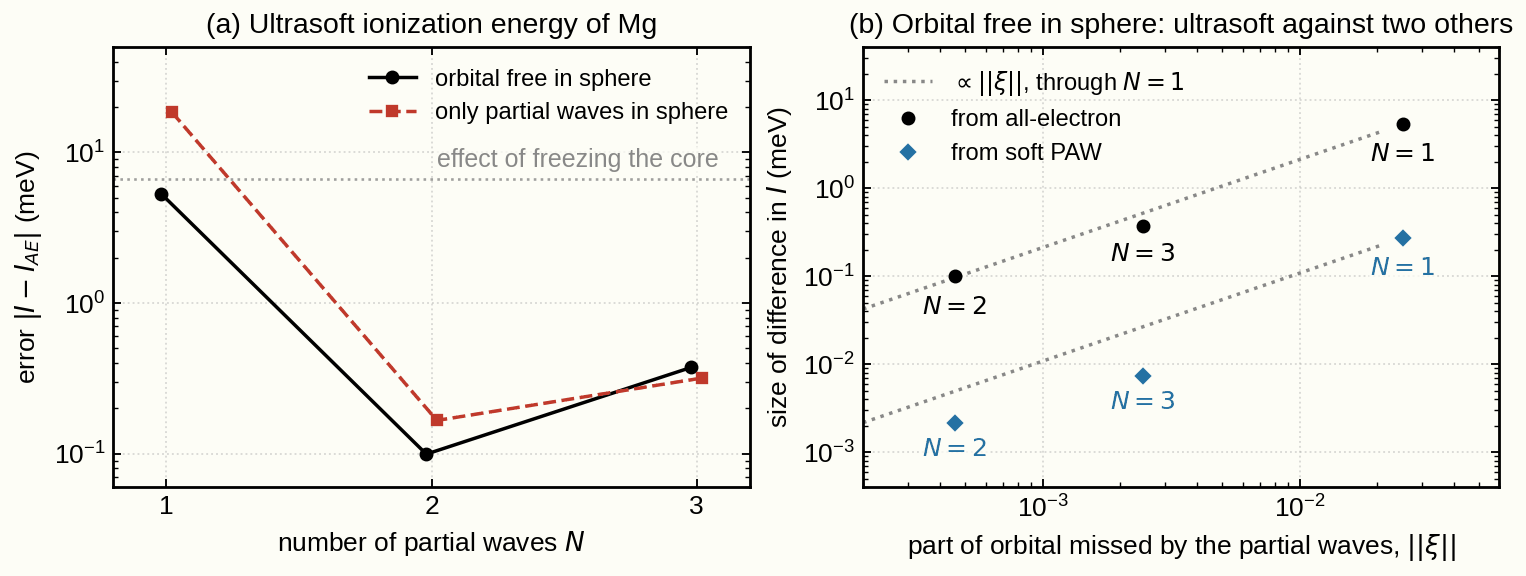

These are spin-unpolarized density-functional calculations for removing one 3s electron from magnesium. Partial waves are atomic solutions used inside a sphere around the nucleus.

**1. With one partial wave, should the orbital be free in the sphere?**

Yes. In (a), black lies below the frozen-core line and red above it. The red orbital must keep the neutral atom's 3s shape inside the sphere, so it can't adapt there when an electron leaves.

**2. Does freedom always win?**

No: follow the two colours to $N=3$. But the reversal is far smaller than the effect of freezing the core. Better to stop at two waves: both errors are smaller, and a third gives the free calculation a spurious level far below 3s (the black point follows the 3s-like state).

**3. Why can a third wave hurt the free orbital?**

Read (b) horizontally: from $N=2$ to $N=3$, the missed part $||\xi||$ grows about fivefold. The projection onto the waves is oblique, so a larger set needn't leave a smaller remainder.

**4. Would soft PAW repair the error?**

Hardly. Compare black with blue at each $N$: changing method shifts $I$ by at most about a twentieth of the ultrasoft error. So let the grid decide. Soft PAW suits a uniform grid; this ultrasoft version, with its sharp densities, suits a fine radial mesh.